Question

Where do the gain, bandwidth and added noise of a Josephson parametric amplifier come from?

I am trying to understand a flux-pumped amplifier made of a niobium quarter-wave resonator that is connected to ground through a SQUID and read out in reflection. My notes model it by H = (ħλ/2)(a² + a†²) with a damping rate κ. They then state without proof that the gain at the centre of the band obeys

√G = (κ²/4 + λ²)/(κ²/4 − λ²),

that the threshold is λ = κ/2, and that the bandwidth B satisfies B√G = κ at high gain. They also say that the amplifier adds (1 − 1/G)/2 quanta of noise, and yet that it multiplies single quadratures by √G ± √(G − 1) with no added noise.

How are these results derived, and how can both noise statements hold for one device? What is λ in terms of the circuit? I would also like a second derivation that does not start from that Hamiltonian, and to know what each derivation assumes.

Answer

The first derivation below treats the resonator as one quantum mode coupled to a continuum and solves its Heisenberg equations. The second uses no resonator Hamiltonian: it follows a travelling wave between the coupler and the SQUID and sums its round trips. Both start from the same circuit.

1. The circuit and the conventions

The resonator is a lossless line of length d, with inductance L′ and capacitance C′ per unit length. Its wave speed is v = 1/√(L′C′) and its impedance is Z = L′v. The field variable is the flux φ(x,t), the time integral of the voltage, and the current in the +x direction is −(1/L′)∂φ/∂x. At x = 0 a weak coupler joins the resonator to a feed line, so this end is nearly open. The SQUID sits at x = d.

The SQUID has two equal junctions of critical current I_c and is taken to have no loop inductance, capacitance or dissipation. With an applied flux Φ and Φ₀ = h/2e, the junction phases are δ ± πΦ/Φ₀, where δ = 2πφ(d,t)/Φ₀. By the Josephson relation the total current is 2I_c cos(πΦ/Φ₀) sin δ. We replace sin δ by δ, which makes the SQUID an inductor with

1/L = (4πI_c/Φ₀) cos(πΦ/Φ₀).

Let ω₀ be the lowest resonance at a static bias Φ_dc between 0 and Φ₀/2, and let L_J be the inductance at that bias. The pump is Φ = Φ_dc − Φ_ac cos 2ω₀t with Φ_ac > 0. To first order in Φ_ac,

1/L(t) = (1 + ε cos 2ω₀t)/L_J,   ε = (πΦ_ac/Φ₀) tan(πΦ_dc/Φ₀).   (1)

The current arriving along the line flows through the SQUID, so

(1/L′) ∂φ/∂x + φ/L(t) = 0   at x = d.   (2)

All frequencies are angular. The rate κ is the decay rate of the stored energy with the pump off. A tone at ω₀ + ν is called the signal, and its partner at ω₀ − ν the idler. G(ν) is the power gain from input to output at the signal frequency, G₀ is its limit for ν → 0, and B is the full width of G(ν) at G₀/2.

Fields are described by envelopes that multiply exp(−iω₀t), with Fourier components a(ν) = (2π)^(−1/2) ∫ a(t) exp(iνt) dt. The symbol a†(−ν) means the adjoint of a(−ν). The incoming field obeys [a_in(ν), a_in†(ν′)] = δ(ν − ν′). For any envelope we put b = exp(iπ/4) a and define the quadratures by

X(ν) = [b(ν) + b†(−ν)]/√2,   Y(ν) = [b(ν) − b†(−ν)]/(i√2).   (3)

Noise is counted in symmetrised quanta. For a narrow-band mode A with [A, A†] = 1 and its mean subtracted, N = ⟨AA† + A†A⟩/2. The vacuum has N = 1/2, and a thermal state with occupation n has N = n + 1/2. The added noise referred to the input is N_add = N_out/G − N_in, for a signal band that does not overlap its idler band.

2. First derivation: one mode and its Heisenberg equations

The Hamiltonian

With the pump off and the coupler closed, φ = q(t) cos(θx/d) carries no current at x = 0 and solves the wave equation at the frequency ω₀ = θv/d. Condition (2) requires

θ tan θ = L′d/L_J,   (4)

and the quarter-wave mode is the root between 0 and π/2. Its electric energy is (C_m/2)(dq/dt)², with

C_m = C′ ∫ cos²(θx/d) dx = C′d (2θ + sin 2θ)/(4θ),

where the integral runs from 0 to d. Its magnetic energy is therefore C_m ω₀²q²/2, of which the SQUID holds q² cos²θ/(2L_J). Using (4), the SQUID's fraction is

p = 2 sin 2θ/(2θ + sin 2θ).   (5)

By (1) the pump adds the energy pε cos(2ω₀t) C_m ω₀²q²/2. Quantise the mode in the frame rotating at ω₀, with [a, a†] = 1:

q = √(ħ/(2C_m ω₀)) [a exp(−iω₀t) + a† exp(iω₀t)].

The pump energy becomes

(ħω₀pε/4) cos(2ω₀t) [a exp(−iω₀t) + a† exp(iω₀t)]².

In the rotating-wave approximation we keep its average over a pump period. The average of cos(2ω₀t) exp(±2iω₀t) is 1/2 and that of cos 2ω₀t is zero, so

H = (ħλ/2)(a² + a†²),   λ = pεω₀/4.   (6)

Damping and the outgoing field

Describe the feed line by modes c(ν) with [c(ν), c†(ν′)] = δ(ν − ν′). Take their coupling to the resonator to be independent of frequency, and let ν run over the whole real axis. This adds to H the terms

∫ ħν c†c dν + iħ √(κ/2π) ∫ (a†c − c†a) dν.

With w(t) = (2π)^(−1/2) ∫ c(ν,t) dν, the Heisenberg equations are

da/dt = −iλa† + √κ w,   dc/dt = −iνc − √(κ/2π) a.

Integrate the second equation forward from an early time, and then integrate over ν. The freely evolving part defines a_in(t). The driven part contains ∫ exp[−iν(t − t′)] dν = 2πδ(t − t′), and the delta function counts half because it lies at the end of the time interval. Hence w = a_in − (√κ/2)a.

Integrating backward from a late time gives w = −a_out + (√κ/2)a in the same way, where the minus sign in front of a_out fixes the reference phase of the outgoing wave. Together these give

da/dt = −(κ/2)a − iλa† + √κ a_in,   (7)

a_out = √κ a − a_in.   (8)

For λ = 0 the amplitude decays at κ/2, so the κ of the coupling is the energy decay rate.

Threshold

In terms of b, the pump term of (7) is +λb†. With no mean input, the mean quadratures obey

d⟨X⟩/dt = −(κ/2 − λ)⟨X⟩,   d⟨Y⟩/dt = −(κ/2 + λ)⟨Y⟩.

Both decay for λ < κ/2, while ⟨X⟩ grows exponentially for λ > κ/2. The threshold is λ = κ/2. From here on we take 0 < λ < κ/2 and let the transients die out.

Gain

The Fourier transform of (7) and that of its adjoint form a closed pair:

(κ/2 − iν) a(ν) + iλ a†(−ν) = √κ a_in(ν),

−iλ a(ν) + (κ/2 − iν) a†(−ν) = √κ a_in†(−ν).

Their determinant is D = (κ/2 − iν)² − λ², and their solution is

a(ν) = √κ [(κ/2 − iν) a_in(ν) − iλ a_in†(−ν)]/D.

Inserting this in (8), and writing S = κ²/4 + λ² + ν², we obtain

a_out(ν) = α a_in(ν) + β a_in†(−ν),   (9)

α = S/D,   β = −iκλ/D.   (10)

Multiplying out gives |D|² = S² − κ²λ². The gain G = |α|² therefore satisfies

G = S²/(S² − κ²λ²),   |β|² = G − 1.   (11)

At the centre D = κ²/4 − λ², so

√G₀ = (κ²/4 + λ²)/(κ²/4 − λ²).   (12)

This diverges at the threshold. Solved for the pump strength, it reads

λ = (κ/2) √[(√G₀ − 1)/(√G₀ + 1)].   (13)

Bandwidth

By (11), G falls monotonically from G₀ towards 1 as ν² grows, so half-gain points exist for G₀ > 2. Rearranged, (11) says S = κλ(1 − 1/G)^(−1/2). Between the centre and the half-gain point ν = B/2, S increases by B²/4. Hence

B² = 4κλ [(1 − 2/G₀)^(−1/2) − (1 − 1/G₀)^(−1/2)].   (14)

For large G₀ the bracket is 1/(2G₀) + O(1/G₀²), and (13) gives 4κλ = 2κ²[1 − 1/√G₀ + O(1/G₀)]. Therefore

B√G₀ = κ [1 − 1/(2√G₀) + O(1/G₀)],   (15)

which tends to κ at high gain.

How much bandwidth does a higher gain cost? The plot shows the gain (11) against ν/κ at fixed κ, with λ set by (13) to give G₀ = 10, 100 and 1000, together with the straight line G = κ²/(8ν²) on which the half-gain points would lie if B√G₀ = κ held exactly. Each curve crosses this line close to half its central gain, so the band narrows nearly as 1/√G₀, and even the lowest curve has B√G₀ = 0.960 κ.

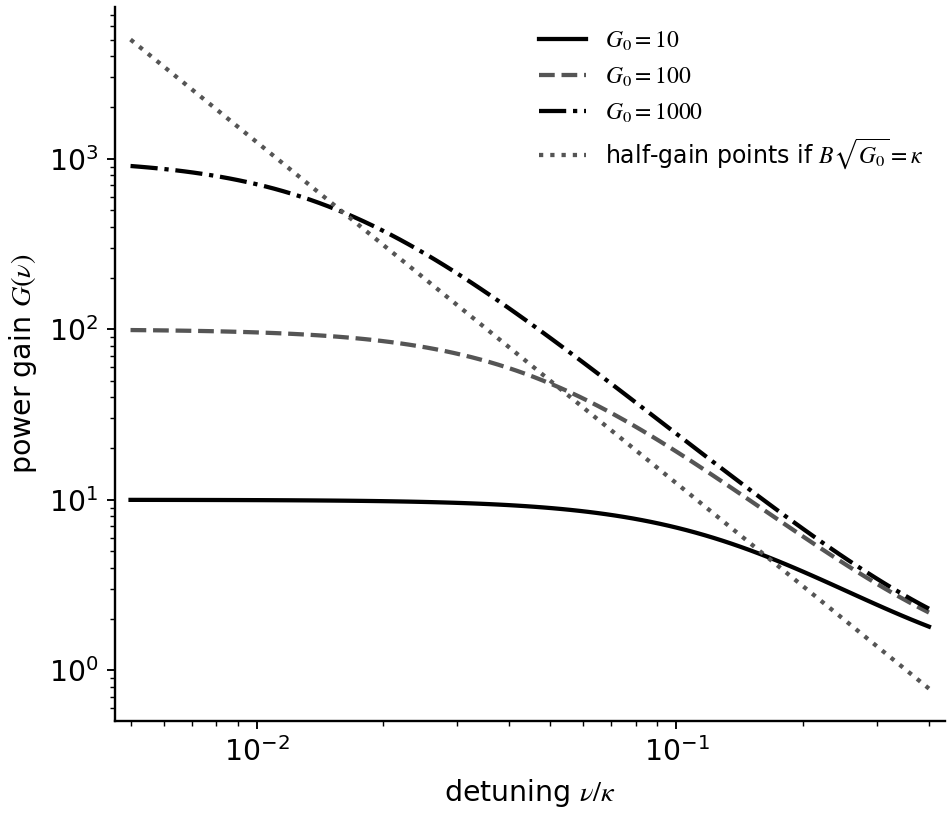

Added noise

Equation (9) mixes the signal with the adjoint of the idler input. If the two inputs are uncorrelated and carry noises N_in and n + 1/2, then (11) gives N_out = G N_in + (G − 1)(n + 1/2), or

N_add = (1 − 1/G)(n + 1/2).   (16)

With the idler in its vacuum this is (1 − 1/G)/2.

The commutator shows that this value is a lower bound. Consider a linear amplifier with A_out = √G A_in + F and G ≥ 1, where F has zero mean, commutes with A_in and its adjoint, and is uncorrelated with them. For the output to be a mode with [A_out, A_out†] = 1, we need F†F − FF† = G − 1. Then

⟨FF† + F†F⟩/2 = ⟨FF†⟩ + (G − 1)/2 ≥ (G − 1)/2,

because ⟨FF†⟩ cannot be negative. Division by G gives N_add ≥ (1 − 1/G)/2. In (9) the idler term plays the part of F, the identity |α|² − |β|² = 1 preserves the commutator, and a vacuum idler reaches the bound.

Single quadratures

In terms of b, equation (9) reads b_out(ν) = α b_in(ν) + iβ b_in†(−ν). Both α and iβ turn into their complex conjugates under ν → −ν, so the quadratures (3) separate: X_out = s_X X_in and Y_out = s_Y Y_in, with s_X = α + iβ and s_Y = α − iβ. Since D = (κ/2 − λ − iν)(κ/2 + λ − iν) and S ± κλ = (κ/2 ± λ)² + ν², one factor cancels in each:

s_X = (κ/2 + λ + iν)/(κ/2 − λ − iν),
s_Y = (κ/2 − λ + iν)/(κ/2 + λ − iν).   (17)

At the centre α = √G₀ and iβ = √(G₀ − 1), so the two factors are √G₀ ± √(G₀ − 1). Each output quadrature is a multiple of the corresponding input quadrature with no further operator added. Its mean and its fluctuations scale alike, and no noise is added to it.

3. Second derivation: travelling waves and a sum over round trips

One reflection from the SQUID

Return to (1) and (2), and write the field as a wave f moving towards the SQUID plus a wave g moving away from it:

φ = f(t − (x − d)/v) + g(t + (x − d)/v).

With Ω = Z/L_J, the boundary condition becomes

dg/dt − df/dt + Ω(1 + ε cos 2ω₀t)(f + g) = 0.

Take components proportional to exp(−iωt). The cosine links the signal frequency ω_s = ω₀ + ν to ω_s ± 2ω₀. The lower of these is −ω_i, where ω_i = ω₀ − ν, and because the waves are real its amplitude is the conjugate of the idler amplitude. We drop the upper one, which lies near 3ω₀. This leaves

(Ω − iω_s) g_s = −(Ω + iω_s) f_s − (εΩ/2)(f_i* + g_i*).   (18)

Without the pump, g = ρf with ρ(ω) = −(Ω + iω)/(Ω − iω), and the flux at the SQUID is f + g = −2iωf/(Ω − iω). To first order in ε we may use this unpumped value in the last term of (18):

g_s = ρ(ω_s) f_s − iεΩω_i f_i*/[(Ω − iω_s)(Ω + iω_i)].   (19)

The SQUID thus acts as a mirror that also converts a small part of the conjugate idler into signal.

One round trip

An unpumped wave that travels from x = 0 to the SQUID and back gains the phase

ψ(ω) = 2ωd/v + π + 2 arctan(ω/Ω).

An open end reflects flux waves with no phase change, so the lowest resonance is at ψ(ω₀) = 2π. With θ = ω₀d/v this says ω₀/Ω = cot θ. Since Ωd/v = L′d/L_J, this is the θ of (4). The round-trip delay is the derivative of ψ at ω₀:

τ = 2[d/v + Ω/(Ω² + ω₀²)] = (2θ + sin 2θ)/ω₀.   (20)

For |ν| ≪ ω₀ we keep phases to first order in ν and evaluate the size of the conversion coefficient in (19) at ν = 0. That size is

r = εΩω₀/(Ω² + ω₀²) = (ε/2) sin 2θ.   (21)

The unconverted wave returns with the phase ψ(ω_s) = 2π + ντ. The converted wave goes out as a conjugate idler and comes back as a signal, which gives it the propagation phase (ω_s − ω_i)d/v. The denominator in (19) contributes arctan(ω_s/Ω) − arctan(ω_i/Ω). The sum is [ψ(ω_s) − ψ(ω_i)]/2, which is again ντ.

The circuit equations are linear, so they hold for the field operators too, with adjoints in place of conjugates. Across the narrow band we take flux amplitudes and photon amplitudes to differ by a constant factor. A wave a_go that leaves the coupler then returns as

a_ret(ν) = exp(iντ) [a_go(ν) − ir a_go†(−ν)].   (22)

By (3), the bracket multiplies X by 1 + r and Y by 1 − r. To the order in ε that we have kept, these factors can be written exp(r) and exp(−r). One round trip therefore stretches X, compresses Y, and delays both by τ.

The sum over round trips

Model the coupler as a lossless mirror with a real, frequency-independent reflection amplitude R = exp(−η), where η > 0:

a_go = R a_ret + √(1 − R²) a_in,

a_out = √(1 − R²) a_ret − R a_in.

The coefficients are real, so the same relations hold for X and Y separately. The output consists of the direct reflection and of waves that enter, make j round trips with j − 1 internal reflections at the coupler, and leave. For X the ratio of output to input is

s_X = −R + (1 − R²) Σ R^(j−1) exp[j(r + iντ)],   (23)

where j runs from 1 to infinity. The series is geometric with a ratio of modulus exp(r − η). It converges for r < η and diverges for r ≥ η, so the threshold is r = η. Below it,

s_X = [exp(r + iντ) − R]/[1 − R exp(r + iντ)]
    = sinh[(η + r + iντ)/2]/sinh[(η − r − iντ)/2].   (24)

The factor s_Y is the same expression with r replaced by −r.

Without the pump, the stored energy falls by R² = exp(−2η) in each time τ. The pump stretches X by exp(r) in that time. These two facts define a decay rate and a stretching rate:

κ = 2η/τ,   λ = r/τ = εω₀ sin 2θ/[2(2θ + sin 2θ)].   (25)

This λ equals pεω₀/4 with p from (5), although no mode energy was used to find it. The threshold r = η is λ = κ/2.

Gain and quadrature factors

Equation (24) shows that s_X s_Y* = 1. The two factors thus have a common phase and reciprocal moduli, and we can write s_X = m exp(iχ) and s_Y = exp(iχ)/m. The identity 2|sinh[(x + iy)/2]|² = cosh x − cos y gives

m² = [cosh(η + r) − cos ντ]/[cosh(η − r) − cos ντ],   (26)

which exceeds 1. The output at the signal frequency is b_out(ν) = (s_X X_in + i s_Y Y_in)/√2. By (3), the coefficient of b_in(ν) in it is (s_X + s_Y)/2. Therefore

√G = (m + 1/m)/2,   m = √G + √(G − 1),   1/m = √G − √(G − 1),   (27)

where the last two relations solve the first for m > 1. The moduli of the quadrature factors have this form at each detuning, and χ = 0 at the centre. Combining (26) and (27),

√(1 − 1/G) = (m² − 1)/(m² + 1) = sinh η sinh r/(cosh η cosh r − cos ντ).   (28)

Now let κτ, λτ and ντ be small. The numerator of (28) becomes ηr = κλτ²/2, and the denominator becomes (η² + r² + ν²τ²)/2. In the limit,

√(1 − 1/G) = κλ/(κ²/4 + λ² + ν²),

which is (11). Likewise (24) becomes (17). At the centre m = (κ/2 + λ)/(κ/2 − λ), and (27) gives

√G₀ = (κ²/4 + λ²)/(κ²/4 − λ²).

Bandwidth

Solve (28) for cos ντ, once at the centre and once at the half-gain point ν = B/2, and subtract. The result is

2 sin²(Bτ/4) = sinh η sinh r [(1 − 2/G₀)^(−1/2) − (1 − 1/G₀)^(−1/2)].   (29)

For small arguments the left side is B²τ²/8 and the factor before the bracket is κλτ²/2, which reproduces (14).

The high-gain product can also be read directly from (24). Take η small, with η − r and |ν|τ both much smaller than η. Then m² ≈ κ²/[(κ/2 − λ)² + ν²] and G ≈ m²/4. This is a Lorentzian with full width B = κ − 2λ and peak √G₀ = κ/(κ − 2λ), so B√G₀ = κ. The net loss per round trip, η − r, sets the width, and its reciprocal sets the amplitude gain, so it cancels in the product.

Added noise

Let both input sidebands be in the vacuum. By (3), X_in and Y_in then each have the symmetrised noise 1/2. Their symmetrised cross-spectrum is proportional to the difference between the noises of the two sidebands, and so it vanishes. The two quadratures contribute independently to b_out(ν):

N_out = (|s_X|² + |s_Y|²)/4 = (m² + 1/m²)/4 = G − 1/2.

The last step uses the square of (27). Referring this to the input and subtracting the input's own half quantum gives

N_add = (G − 1/2)/G − 1/2 = (1 − 1/G)/2.   (30)

The commutator [X(ν), Y†(ν′)] = iδ(ν − ν′) is multiplied by s_X s_Y* = 1 on its way through the amplifier, so it is preserved.

4. Why both noise statements hold

The two statements refer to different inputs. By (3), the quadrature X(ν) is built from both sidebands. If X carries the information, the fluctuations of both sidebands belong to the input, and the amplifier rescales them together with the mean. The commutator survives because Y shrinks by the reciprocal factor.

If the information is a tone of arbitrary phase in one sideband, both quadratures of that sideband are amplified by √G. The idler sideband carries no information, but its vacuum reaches the output with the power gain G − 1. Referred to the input, this is the (1 − 1/G)/2 of (16) and (30), which tends to half a quantum at high gain.

A steady tone at ν = 0 is its own idler. Its power gain depends on its phase and lies between [√G₀ − √(G₀ − 1)]² and [√G₀ + √(G₀ − 1)]². This is why G₀ was defined as a limit.

5. Numbers for a model circuit

All circuit values here are assumed parameters, so the results belong to the model and are not properties of niobium. Assume Z = 10 Ω, v = 1.2 × 10⁸ m/s, d = 4 mm, I_c = 3 μA, Φ_dc = 0.25 Φ₀ and κ/2π = 25 MHz.

Then L_J = 0.0776 nH, and (4) gives θ = 1.28 and ω₀/2π = 6.12 GHz. The SQUID holds the fraction p = 0.352 of the magnetic energy, and the round trip takes τ = 80.9 ps. By (1) and (6), the threshold is reached at Φ_ac = 0.00739 Φ₀. Equations (13), (14), (16) and (27) give the following values at the band centre, with a vacuum idler.

G₀ | 2λ/κ | B/2π in MHz | B√G₀/κ | N_add | m
10 | 0.721 | 7.59 | 0.960 | 0.4500 | 6.16
100 | 0.905 | 2.40 | 0.962 | 0.4950 | 19.9
1000 | 0.969 | 0.779 | 0.985 | 0.4995 | 63.2

The middle row needs ε = 0.0210, or Φ_ac = 0.00668 Φ₀. For this pump the second route has η = 0.00636 and r = 0.00575. Its formulas at finite τ, (26), (27) and (29), give G₀ = 100.001 and B/2π = 2.40 MHz.

If the idler input is thermal at T = 50 mK, its occupation near the band centre is n = 1/[exp(ħω₀/k_B T) − 1] = 0.00283. By (16), the added noise of the middle row then rises to 0.4978 quanta.

6. What each route assumes

Both routes take the line and the SQUID to be lossless, with the feed line as the single port. They take the SQUID to be symmetric, free of capacitance and loop inductance, and linear in δ, so the gain does not depend on the signal power. The pump is a prescribed classical flux at 2ω₀, kept to first order and held below threshold. Both routes describe the steady state in a band with |ν| ≪ ω₀. The value (1 − 1/G)/2 needs a vacuum idler that is uncorrelated with the signal, whereas the gain and bandwidth follow from the mean fields and need no premise about the noise.

Both routes also leave out the waves near 3ω₀, so we require that they be off resonance. The next root θ₁ of (4) gives a mode at ω₁ = θ₁v/d, and the premise is |ω₁ − 3ω₀| ≫ κ. It has to be imposed separately, because the two roots tend to π/2 and 3π/2 as L_J → 0, which makes ω₁ tend to 3ω₀. In the model circuit ω₁ − 3ω₀ = 23.6 κ.

The first route assumes that the resonator field is one mode of fixed shape, that the rotating-wave average applies (λ, κ ≪ ω₀), and that the coupling to the feed line has no memory. It takes κ as a parameter. The circuit enters through ω₀ and λ, so (7) to (17) hold for any system with the Hamiltonian (6) and this damping. Commutators are preserved by construction, since the evolution is generated by a Hamiltonian.

The second route assumes a dispersionless line, a coupler that is a frequency-independent mirror, a weak conversion per reflection (r ≪ 1), and a round-trip phase that is linear in ν. It obtains κ and λ from the mirror and the boundary condition. Quantum mechanics enters through the commutator and the vacuum noise of the incoming wave. Writing exp(±r) for 1 ± r is a choice at second order in r. That choice affects the corrections at finite τ, but it drops out of the limit, in which the numerator and denominator of (24) are kept to first order in τ.

The two routes meet when κτ, λτ and |ν|τ are small. By (20), ω₀τ = 2θ + sin 2θ is less than π for the quarter-wave mode, so these conditions follow from κ, λ, |ν| ≪ ω₀. In that range both give the gain (12), the threshold λ = κ/2, the high-gain product B√G₀ = κ, the added noise (1 − 1/G)/2 and the noiseless quadrature factors √G₀ ± √(G₀ − 1).